# Energy loss in a dilute gas and in a strongly absorbing crystal

In a dilute gas, the electron energy-loss spectrum looks like the absorption spectrum. Many people carry this over to solids and expect a fast electron to lose most energy where light is absorbed most strongly. The loss function is $L=-\mathrm{Im}(1/\varepsilon_M)=\mathrm{Im}\,\varepsilon_M/|\varepsilon_M|^2$, with $\varepsilon_M$ the macroscopic dielectric function. In the gas $\varepsilon_M\approx1$, so $L\approx\mathrm{Im}\,\varepsilon_M$. The coloured contours show what happens elsewhere; the two black markers come from a Bethe-Salpeter calculation for a model insulator.

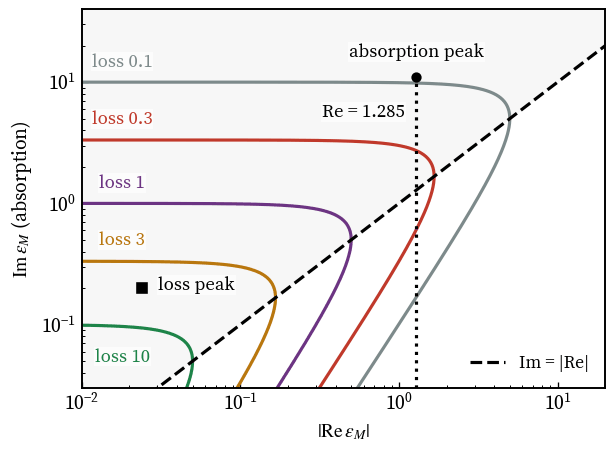

Climb the dotted line from the bottom. This varies absorption at fixed $\mathrm{Re}\,\varepsilon_M$; it does not trace a real gas being compressed. At first the gas rule survives: more absorption, more loss. The dashed line ends it. Above it you meet the same contours again, in reverse order.

The two crossings of any one contour are equally far from the dashed line on the logarithmic scale, because $L$ is unchanged when $\mathrm{Im}\,\varepsilon_M$ is replaced by $(\mathrm{Re}\,\varepsilon_M)^2/\mathrm{Im}\,\varepsilon_M$. The crystal's absorption peak, at $\mathrm{Im}\,\varepsilon_M\approx11$, therefore has the same loss as a weak absorber on the dotted line with

$$\mathrm{Im}\,\varepsilon_M\approx\frac{1.285^2}{11}\approx0.15.$$

What carries over from the gas is that dissipation needs a nonzero $\mathrm{Im}\,\varepsilon_M$. What changes is the field that drives it: the passing charge's own field divided by $\varepsilon_M$, which gives the dissipated power its factor $1/|\varepsilon_M|^2$. At the circle, the crystal weakens the field about elevenfold.

Now find the square and the contours on either side of it. Its absorption is far weaker than at the circle, yet its loss is far greater: here $|\varepsilon_M|\approx0.2$, so the crystal strengthens the field about fivefold. There $L\approx1/\mathrm{Im}\,\varepsilon_M$, so even at the loss peak, extra absorption would lower the loss. The square's exact place is not converged with the coarse wave-vector mesh used.